# Hole width and power broadening in an inhomogeneous band

## Problem

I consider a model dye in a polymer glass at 2 K, a system of the kind of free-base phthalocyanine in PMMA. Its parameters are assumed and its readings are made up, so every result belongs to the model.

Each molecule has a ground state $g$, an excited state $e$ and a metastable state $m$. Light drives the zero-phonon line $g\to e$, whose frequency $\nu_0$ differs from molecule to molecule. I assume these parameters:

- The lifetime of $e$ is $T_1$ = 5 ns.
- A fraction $\phi$ = 0.2 of the decays of $e$ leads to $m$, and the rest leads to $g$.
- The state $m$ returns to $g$ with lifetime $\tau$ = 0.2 ms.
- The refractive index of the host is $n$ = 1.5.

A monochromatic laser of frequency $\nu_L$ and intensity $I$ burns until the populations are stationary. It is then switched off, and after a delay $t_d$ = 0.01 ms a weak probe records the hole. Two runs give these hole widths $w$:

| Run | Intensity $I$ (mW/cm²) | Hole width $w$ (MHz) |
|---|---|---|
| 1 | 2 | 330 |
| 2 | 40 | 600 |

(a) Derive the shape, width and depth of the hole.

(b) Find the homogeneous width $\Gamma$ and the saturation intensity $I_s$.

(c) Find the coherence time $T_2$, the pure dephasing time $T_2^*$ and the effective transition dipole $\mu$.

(d) Find the largest intensity at which $w/2$ exceeds $\Gamma$ by at most 2 %. Decide whether a small hole depth is enough to ensure this, using run 2 with a delay of 1 ms.

## Premises

All widths are full widths at half maximum in ordinary frequency. My results rest on the following premises.

1. Each molecule obeys the optical Bloch equations in the rotating-wave approximation, with $1/T_2=1/(2T_1)+1/T_2^*$. The temperature enters through $T_2^*$, which does not depend on $I$.
2. All molecules share the same rates and the same $\mu$, the dipole component along the polarization with the local-field factor included.
3. The inhomogeneous band is so broad that I take the distribution of $\nu_0$ as flat. Each $\nu_0$ stays fixed in time.
4. The sample is optically thin and uniformly lit, with $I=\tfrac12 n\varepsilon_0cE_0^2$ for a field amplitude $E_0$.
5. The probe acts linearly on populations that I treat as frozen during the reading. I drop the coherence left by the burning laser, which has decayed by the factor $e^{-t_d/T_2}$.

## Solution

### (a) Shape, width and depth

**One molecule.** I write $x=\nu_0-\nu_L$ and $\Omega=\mu E_0/\hbar$. In the rotating frame

$$H/\hbar=2\pi x\,|e\rangle\langle e|-\tfrac12\Omega\left(|e\rangle\langle g|+|g\rangle\langle e|\right).$$

With relaxation added, the coherence and the populations follow

$$\dot\rho_{eg}=-\left(2\pi i x+\frac1{T_2}\right)\rho_{eg}+\frac{i\Omega}{2}(p_g-p_e),$$

$$\dot p_e=\Omega\,\mathrm{Im}\,\rho_{eg}-\frac{p_e}{T_1},\qquad \dot p_m=\frac{\phi\,p_e}{T_1}-\frac{p_m}{\tau},$$

with $p_g+p_e+p_m=1$. Setting $\dot\rho_{eg}=0$ gives $\Omega\,\mathrm{Im}\,\rho_{eg}=W(p_g-p_e)$, where

$$W(x)=\frac{\Omega^2T_2/2}{1+4x^2/\Gamma^2},\qquad \Gamma=\frac{1}{\pi T_2}.\tag{1}$$

The pumping rate is thus a Lorentzian of the homogeneous width $\Gamma$.

**Stationary populations.** The equation for $m$ gives $p_m=b\,p_e$ with $b=\phi\tau/T_1$. Then $p_g-p_e=1-(2+b)p_e$, and the balance $W(p_g-p_e)=p_e/T_1$ yields

$$p_e=\frac{WT_1}{1+(2+b)WT_1}=\frac{1}{2+b}\,\frac{s}{1+s+4x^2/\Gamma^2}.$$

Here I have introduced the saturation parameter $s=(2+b)\Omega^2T_1T_2/2$. By premise 4,

$$s=\frac{I}{I_s},\qquad I_s=\frac{n\varepsilon_0c\,\hbar^2}{(2+b)\,\mu^2T_1T_2}.\tag{2}$$

**The dark interval.** A molecule absorbs in proportion to $p_g-p_e$, so its fractional loss of absorption is $d=2p_e+p_m$. I solve the population equations with $\Omega=0$, starting from the stationary values:

$$p_e(t)=p_e(0)\,e^{-t/T_1},$$

$$p_m(t)=p_e(0)\left[b\,e^{-t/\tau}+\frac{\phi\tau}{\tau-T_1}\left(e^{-t/\tau}-e^{-t/T_1}\right)\right].$$

Both are proportional to $p_e(0)$, so the frequency dependence and the time dependence separate:

$$d(x,t)=\eta(t)\,\frac{s}{1+s+4x^2/\Gamma^2},\tag{3}$$

$$\eta(t)=\frac{1}{2+b}\left[2e^{-t/T_1}+b\,e^{-t/\tau}+\frac{\phi\tau}{\tau-T_1}\left(e^{-t/\tau}-e^{-t/T_1}\right)\right].\tag{4}$$

The factor $\eta$ starts at $\eta(0)=1$ and describes the refilling of the hole.

**The probe.** I define the Lorentzian of unit area and width $a$ by

$$L_a(x)=\frac{a/2\pi}{x^2+a^2/4}=\int_{-\infty}^{\infty}e^{-\pi a|k|}\,e^{2\pi ikx}\,dk.$$

A convolution multiplies the Fourier transforms, so the widths add: $L_a*L_{a'}=L_{a+a'}$. In this notation Eq. (3) reads

$$d=\eta\,\frac{\pi\Gamma}{2}\,\frac{s}{\sqrt{1+s}}\,L_{\Gamma_s}(x),\qquad \Gamma_s=\Gamma\sqrt{1+s}.$$

By premise 5 and Eq. (1), a probe at $\nu_L+\delta$ sees each molecule with the unsaturated profile $L_\Gamma(\delta-x)$. In a flat band this profile integrates to one over $x$. The fractional decrease of the absorbance $A$ from its unburnt value $A_0$ is therefore

$$D(\delta)=\frac{A_0-A}{A_0}=\int_{-\infty}^{\infty}d(x,t_d)\,L_\Gamma(\delta-x)\,dx=\eta\,\frac{\pi\Gamma}{2}\,\frac{s}{\sqrt{1+s}}\,L_{\Gamma+\Gamma_s}(\delta).$$

The hole is a Lorentzian of width

$$\boxed{w=\Gamma\left[1+\sqrt{1+I/I_s}\right]}\tag{5}$$

and, since $L_w(0)=2/(\pi w)$, of depth

$$D(0)=\eta\left[1-\frac{1}{\sqrt{1+s}}\right].\tag{6}$$

In Eq. (5) the first term comes from reading the hole and the second from burning it. For $s\to0$ the burnt profile is proportional to $L_\Gamma$, so the hole becomes the self-convolution $L_\Gamma*L_\Gamma$, with $w=2\Gamma$. The same width follows for any burning process that removes molecules in proportion to $W(x)$.

### (b) Homogeneous width and saturation intensity

Isolating the root in Eq. (5) and squaring, I get

$$w(w-2\Gamma)=\Gamma^2\,\frac{I}{I_s}.$$

The ratio of this relation for the two runs eliminates $I_s$ and leaves an equation linear in $\Gamma$. With $r=I_2/I_1$ = 20,

$$\Gamma=\frac{rw_1^2-w_2^2}{2(rw_1-w_2)}=\frac{20\,(330\ \mathrm{MHz})^2-(600\ \mathrm{MHz})^2}{2\,(20\times 330\ \mathrm{MHz}-600\ \mathrm{MHz})}=151.5\ \mathrm{MHz}.$$

Both readings exceed $2\Gamma$ = 303 MHz, so the squaring has introduced no false root. Run 1 then gives

$$I_s=\frac{I_1\Gamma^2}{w_1(w_1-2\Gamma)}=\frac{(2\ \mathrm{mW/cm^2})\,(151.5\ \mathrm{MHz})^2}{(330\ \mathrm{MHz})\,(27\ \mathrm{MHz})}=5.15\ \mathrm{mW/cm^2}.$$

The saturation parameters of the two runs are $s_1$ = 0.388 and $s_2$ = 7.76.

### (c) Dephasing times and dipole

Equation (1) gives $T_2=1/(\pi\Gamma)$ = 2.10 ns. The exponent in premise 5 is then $t_d/T_2$ = 4760.

By premise 1 the homogeneous width splits into

$$\Gamma=\frac{1}{2\pi T_1}+\frac{1}{\pi T_2^*}=31.8\ \mathrm{MHz}+119.7\ \mathrm{MHz},$$

so that $T_2^*$ = 2.66 ns. Pure dephasing supplies the larger part of the model's width.

For the dipole I need $b=\phi\tau/T_1$ = 8000 and, in SI units, $I_s$ = 51.5 W/m². Solving Eq. (2) for $\mu$ gives

$$\mu=\hbar\sqrt{\frac{n\varepsilon_0c}{(2+b)\,T_1T_2\,I_s}},$$

which is 3.20 × 10⁻³⁰ C m, or 0.959 D. At the same $\mu$, $T_1$ and $T_2$, storage in $m$ lowers $I_s$ below its two-level value ($b=0$) by the factor $1+b/2$ = 4001.

### (d) When half the hole width measures the homogeneous width

I define the relative excess $\epsilon=w/(2\Gamma)-1$. Equation (5) gives $\sqrt{1+s}=1+2\epsilon$, and with Eq. (6)

$$I=4\epsilon(1+\epsilon)\,I_s,\qquad D(0)=\eta\,\frac{2\epsilon}{1+2\epsilon}.$$

The intensity rises monotonically with $\epsilon$, so an excess of at most 2 % requires $I\le$ 0.420 mW/cm². Both runs lie above this limit.

The hole width levels off at $2\Gamma$ toward low intensity, and the limit falls where it has only begun to leave this plateau. I plot $w$ from Eq. (5) and the width $\Gamma_s$ of the burnt profile against $I$, with the values $\Gamma$ = 151.5 MHz and $I_s$ = 5.15 mW/cm² fixed by the two marked runs. The curves stay one $\Gamma$ apart, the share of the probe, so all of the broadening comes from the burn.

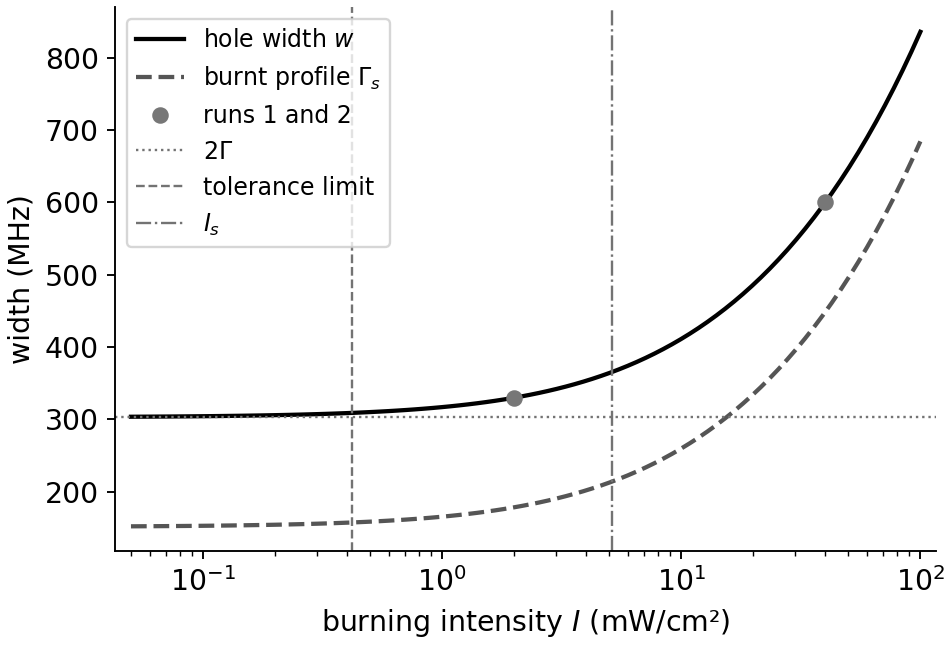

Equation (4) gives $\eta$ = 0.951 at the delay of 0.01 ms and $\eta$ = 0.00674 at 1 ms. With these values I obtain:

| Case | $I$ (mW/cm²) | Delay (ms) | $w$ (MHz) | $\epsilon$ (%) | $D(0)$ (%) |
|---|---|---|---|---|---|
| At the limit | 0.420 | 0.01 | 309 | 2 | 3.66 |
| Run 1 | 2 | 0.01 | 330 | 8.91 | 14.4 |
| Run 2 | 40 | 0.01 | 600 | 98.0 | 63.0 |
| Run 2, read late | 40 | 1 | 600 | 98.0 | 0.446 |

The hole read late is the shallowest of the four, yet it is nearly twice as wide as $2\Gamma$, because refilling scales the depth and leaves the width unchanged. A small depth at the time of reading is therefore not enough. The quantity that fixes the excess is the depth referred to the end of the burn, $D(0)/\eta$, and for my tolerance it must not exceed 3.85 %.